# Stepping a threshold model of hafnia switching

The model stacks 9 nm of ferroelectric hafnia on a 1 nm dielectric layer, with no interface charge. At each voltage step, the polarization $P$ stays frozen if the hafnia field $E_f$ remains within $\pm E_c$. Otherwise $P$ shifts just enough to hold $E_f$ at the threshold, up to saturation at ±20 µC/cm². $P$ is an average over domains assumed to feel the same field.

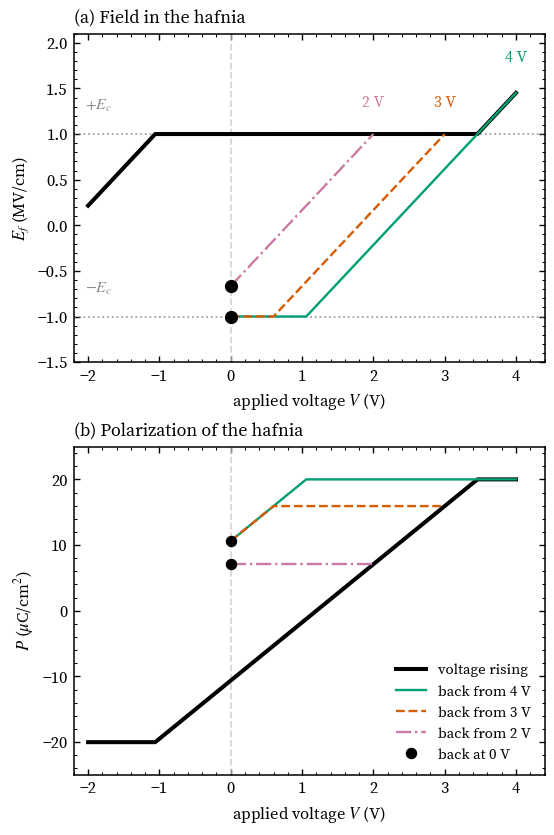

**1. What sets the slope of the black ramp in (b)?**

The thin layer alone. Along the ramp, (a) shows $E_f$ pinned, so every added volt falls across the layer. The rise of 40 µC/cm² over about 4.5 V gives 8.9 µF/cm², the layer's capacitance.

**2. How far must the voltage drop before $P$ starts to fall?**

Follow the orange line in (a) from one threshold to the other: this takes about 2.4 V, the model's dead band. The teal plateau in (b) is longer because 4 V overshoots saturation, and $E_f$ must first come back down to $+E_c$.

**3. Which peak voltages leave the same polarization at 0 V?**

All those above the dead band. They bring the return path to $-E_c$ before 0 V, and that threshold then fixes $P$, erasing the memory of the peak. Hence two return paths share the upper dot in (b), while the pink one keeps its peak value.

**4. Double $E_c$. Does more polarization survive at 0 V?**

It depends on the peak. The dead band doubles to 4.8 V, so returns from both 3 V and 4 V now stay frozen down to 0 V. But the black ramp also moves right by half the old dead band, 1.2 V. The new peak values can therefore be read from the existing ramp at 1.8 V and 2.8 V. Compared with the upper dot, the 4 V pulse now leaves about a third more, and the 3 V pulse only half. A larger $E_c$ protects what has been written, but makes writing harder.